\section*{Self-multiplying germanium clusters between two plates: what if the walls do not absorb every cluster?}

\subsection*{1. The balance and its conventions}

Germane diluted in hydrogen fills the gap between two wide parallel plates a distance $h$ apart. Reactive clusters with number density $n(z,t)$ diffuse across the gap, with $z$ measured from the midplane, so the plates stand at $z=\pm h/2$. The premises are:
\begin{itemize}
\item The temperature $T$, the pressure $p$ and the germane mole fraction $x$ are uniform and constant, and the gas is ideal. The molar germane concentration is then $c=xp/(RT)$.
\item Each multiplication event adds one reactive cluster. Its rate per cluster is $k_b c$, with $k_b$ in volume per mole and time.
\item All clusters share one diffusivity $D=D_0p_0/p$, where $D_0$ is its value at the reference pressure $p_0$ and the same $T$.
\item There is no flow, the density does not vary along the plates, and clusters are lost at the plates alone.
\end{itemize}
With the abbreviation $A=D_0p_0=Dp$, which does not depend on pressure, the balance reads
\begin{equation}
\frac{\partial n}{\partial t}=\frac{A}{p}\,\frac{\partial^2 n}{\partial z^2}+\frac{k_b x p}{RT}\,n .
\label{eq:balance}
\end{equation}

\textbf{Stop and predict.} Raising the pressure changes both terms on the right. Does each change help the clusters or hurt them?

Both changes help. The multiplication rate grows as $p$, and the diffusivity that carries clusters to the plates falls as $1/p$. A profile $n\propto \cos(qz)\,e^{\sigma t}$ satisfies \eqref{eq:balance} if
\begin{equation}
\sigma=\frac{k_b x p}{RT}-\frac{A q^2}{p}.
\label{eq:sigma}
\end{equation}
The wave number $q$ is still free. The plates fix it.

\subsection*{2. The threshold with perfectly absorbing plates}

Suppose that the density vanishes at the plates:
\begin{equation}
n(\pm h/2,t)=0 .
\label{eq:dirichlet}
\end{equation}
The allowed wave numbers are the odd multiples of $\pi/h$ for $\cos(qz)$ and the even multiples, from $2\pi/h$ up, for the odd profiles $\sin(qz)$, which satisfy \eqref{eq:balance} with the same $\sigma$ as in \eqref{eq:sigma}. The smallest, $q=\pi/h$, has the largest $\sigma$, and its profile is positive throughout the gap, so every starting population contains it. Growth begins when its $\sigma$ passes through zero. Define
\begin{equation}
\kappa=\sqrt{\frac{k_b x}{RT\,A}} .
\label{eq:kappa}
\end{equation}
Setting $\sigma=0$ in \eqref{eq:sigma} gives $q=\kappa p$, and with $q=\pi/h$ the threshold is
\begin{equation}
(ph)_0=\frac{\pi}{\kappa}=\pi\sqrt{\frac{D_0p_0RT}{k_b x}} .
\label{eq:ideal}
\end{equation}

The assumption examined here is \eqref{eq:dirichlet}. It enters at one place, the choice $q=\pi/h$. The balance \eqref{eq:balance} and the growth rate \eqref{eq:sigma} do not use it.

\subsection*{3. What a plate imposes on the density}

Let a cluster that strikes a plate be lost with probability $s$, and let it otherwise return to the gas still reactive.

\textbf{Stop and predict.} If $s=1$, so that no cluster returns, is the density at the plate zero?

To answer, count arrivals. Let $\mu$ be the cosine of the angle between a cluster's velocity and the direction toward the plate. Take as a premise that, at each speed $v$, the distribution over $\mu$ next to the plate is linear, $(1+b\mu)/2$, where $b$ may depend on $v$. Per unit density, the flux of arrivals at that speed is
\begin{equation}
\int_0^1 v\mu\,\frac{1+b\mu}{2}\,d\mu=\frac{v}{4}+\frac{vb}{6},
\end{equation}
and the net flux, taken over $-1\le\mu\le1$, is $vb/3$. The second term of the arrivals is therefore half the net flux. Averaging over a Maxwell distribution of speeds gives
\begin{equation}
J_+=\frac{n\bar v}{4}+\frac{J}{2},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}},
\end{equation}
where $J$ is the net flux into the plate and $m$ is the cluster mass. The net flux consists of the clusters that are lost, so $J=sJ_+$. Solving for $J$ gives
\begin{equation}
J=v_w n,\qquad v_w=\frac{s\,\bar v}{2(2-s)} .
\label{eq:vw}
\end{equation}

For $s=1$ the wall velocity is $v_w=\bar v/2$, which is finite. A nonzero flux then needs a nonzero density at the plate, so the answer to the question is no. Condition \eqref{eq:dirichlet} is the limit $v_w\to\infty$ at fixed flux.

Diffusion must deliver what the plate removes. The replacement for \eqref{eq:dirichlet} is
\begin{equation}
\mp\frac{A}{p}\,\frac{\partial n}{\partial z}=v_w n\qquad\text{at } z=\pm h/2 .
\label{eq:robin}
\end{equation}

\subsection*{4. The threshold with a finite wall velocity}

\textbf{Stop and predict.} Clusters now survive some of their visits to the plates. Will growth begin at a higher or a lower value of $ph$?

Insert $\cos(qz)$ into \eqref{eq:robin}. With $\theta=qh/2$,
\begin{equation}
\theta\tan\theta=\frac{v_w p h}{2A}.
\label{eq:theta}
\end{equation}
The lowest root lies between $0$ and $\pi/2$. The odd profiles $\sin(qz)$ require $\tan\theta<0$, so their roots lie above $\pi/2$. Profiles built from $\cosh$ or $\sinh$ cannot meet \eqref{eq:robin}, because their magnitude rises toward the plates. The lowest root of \eqref{eq:theta} therefore decides the threshold.

Write $\varphi=\kappa ph/2$ and
\begin{equation}
\varepsilon=\frac{\kappa A}{v_w}=\frac{1}{v_w}\sqrt{\frac{k_b x D_0p_0}{RT}} .
\label{eq:eps}
\end{equation}
The right side of \eqref{eq:theta} becomes $\varphi/\varepsilon$, and by \eqref{eq:sigma} the population grows when $\theta<\varphi$. If $\varphi\ge\pi/2$, this holds because $\theta<\pi/2$. If $\varphi<\pi/2$, the function $\theta\tan\theta$ rises with $\theta$, so $\theta<\varphi$ means $\varphi/\varepsilon<\varphi\tan\varphi$, that is, $\tan\varphi>1/\varepsilon$. Growth thus begins at $\varphi=\arctan(1/\varepsilon)$:
\begin{equation}
ph=\frac{2}{\kappa}\arctan\frac{1}{\varepsilon}
=\frac{\pi}{\kappa}-\frac{2}{\kappa}\arctan\varepsilon .
\label{eq:full}
\end{equation}
The subtracted term is positive, so the threshold is lower. As $v_w\to\infty$, $\varepsilon\to0$ and \eqref{eq:ideal} returns.

\subsection*{5. The first correction}

\textbf{Stop and predict.} Expand \eqref{eq:full} for small $\varepsilon$. Which of the quantities $k_b$, $x$ and $h$ will remain in the first shift of $ph$?

Since $\arctan\varepsilon=\varepsilon-\varepsilon^3/3+\dots$,
\begin{equation}
ph=(ph)_0\left(1-\frac{2\varepsilon}{\pi}+\frac{2\varepsilon^3}{3\pi}-\dots\right),
\end{equation}
and the first shift is
\begin{equation}
\Delta(ph)=-\frac{2\varepsilon}{\kappa}=-\frac{2D_0p_0}{v_w}.
\label{eq:shift}
\end{equation}
None of the three remains. The shift contains the transport of the clusters and their loss at the wall, but not their chemistry in the gas.

There is a geometrical reading. At a plate, the straight line that continues the density profile reaches zero at a distance $\ell=D/v_w$ beyond the surface. Replacing $h$ by $h+2\ell$ in \eqref{eq:ideal} gives $ph=(ph)_0-2p\ell$. Because $p\ell=D_0p_0/v_w$, this is the shift \eqref{eq:shift}.

For $\varepsilon>0$, $\arctan\varepsilon$ lies between $\varepsilon-\varepsilon^3/3$ and $\varepsilon$. The first correction therefore overstates the reduction, by less than the fraction $2\varepsilon^3/(3\pi)$ of $(ph)_0$.

\subsection*{6. How large it is for dilute germane}

Take 5 percent GeH$_4$ in H$_2$ at 750 K with $h=$ 3 cm. The cluster constants are assumed parameters of a model:
\begin{itemize}
\item assumed diffusivity $D_0=$ 1 cm$^2$/s at an assumed reference pressure $p_0=$ 100 kPa and the stated temperature;
\item assumed multiplication constant $k_b=$ 100 m$^3$/(mol s);
\item assumed cluster mass $m=$ 300 amu;
\item assumed loss probability $s=$ 0.01 per wall collision.
\end{itemize}
The results below are those of this model.

With perfectly absorbing plates, \eqref{eq:ideal} gives $(ph)_0=$ 35.1 kPa cm, which is a threshold pressure of 11.7 kPa in this gap.

For the correction, the mean speed is $\bar v=$ 230 m/s and the wall velocity from \eqref{eq:vw} is $v_w=$ 0.578 m/s. Equation \eqref{eq:eps} then gives $\varepsilon=$ 0.155.

\textbf{Stop and predict.} Use $2\varepsilon/\pi$ to estimate the percentage by which the threshold falls before reading on.

\begin{center}
\begin{tabular}{lcc}
\hline
Wall treatment & Threshold $p$ (kPa) & Reduction (percent)\\
\hline
Density zero at the plates & 11.7 & 0\\
First correction & 10.5 & 9.86\\
Full arctangent & 10.6 & 9.78\\
\hline
\end{tabular}
\end{center}

The first correction lowers the threshold pressure by 1.15 kPa. At the threshold from the full arctangent, the extrapolation distance $\ell$ is 1.64 mm at each plate.

If every wall collision removed the cluster, $s=1$, the first correction would be 0.050 percent. In this model the size of the correction thus rests on the loss probability.

\subsection*{7. Check your understanding}

\textbf{Question 1.} The gap is doubled with everything else fixed. Does the relative correction to the threshold pressure shrink?

\textbf{Answer.} No. The parameter $\varepsilon$ in \eqref{eq:eps} contains no $h$. The wider gap halves the threshold pressure, the lower pressure doubles $D$, and $\ell$ doubles together with $h$.

\textbf{Question 2.} The germane fraction is cut to one quarter. What happens to $(ph)_0$, to the first shift and to their ratio?

\textbf{Answer.} By \eqref{eq:ideal}, $(ph)_0$ doubles. By \eqref{eq:shift}, the shift stays the same. The relative correction is therefore halved.

\textbf{Question 3.} At which loss probability does the threshold fall to half of $(ph)_0$?

\textbf{Answer.} Equation \eqref{eq:full} requires $\arctan(1/\varepsilon)=\pi/4$, so $\varepsilon=1$ and $v_w=\kappa A$. Solving \eqref{eq:vw} for $s$ gives
\begin{equation}
s=\frac{4\kappa A}{\bar v+2\kappa A},
\end{equation}
which is 0.156 percent for the model above. At this point the first correction alone would predict a reduction by the fraction $2/\pi$ instead of $1/2$, so the full arctangent is needed.

Truncating the full arctangent \eqref{eq:full} to the first correction \eqref{eq:shift} is tested here by plotting both thresholds, divided by $(ph)_0$, against the loss probability $s$, with 5 percent GeH$_4$ at 750 K and the other cluster constants of the model held fixed. Toward $s=1$ the two curves merge and approach the threshold for zero density at the plates. Toward small $s$ they separate, and at $\varepsilon=1$ the full result has fallen to one half while the first correction lies clearly below it.

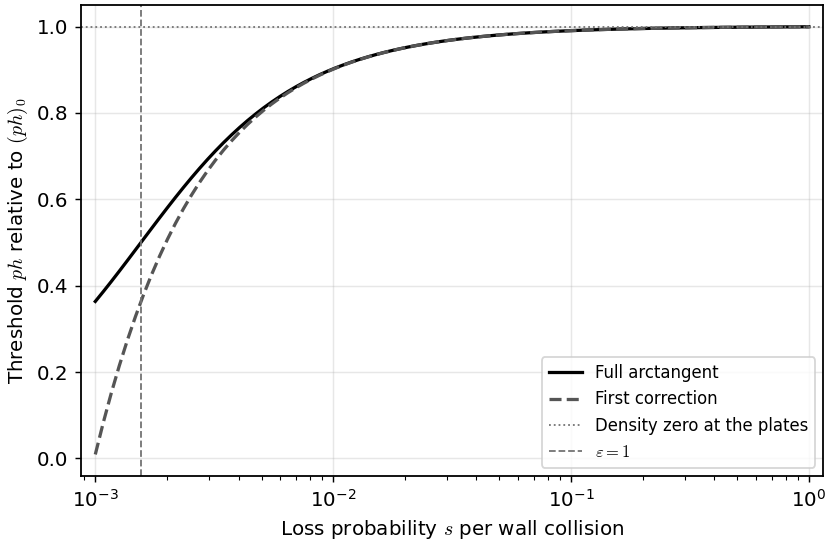

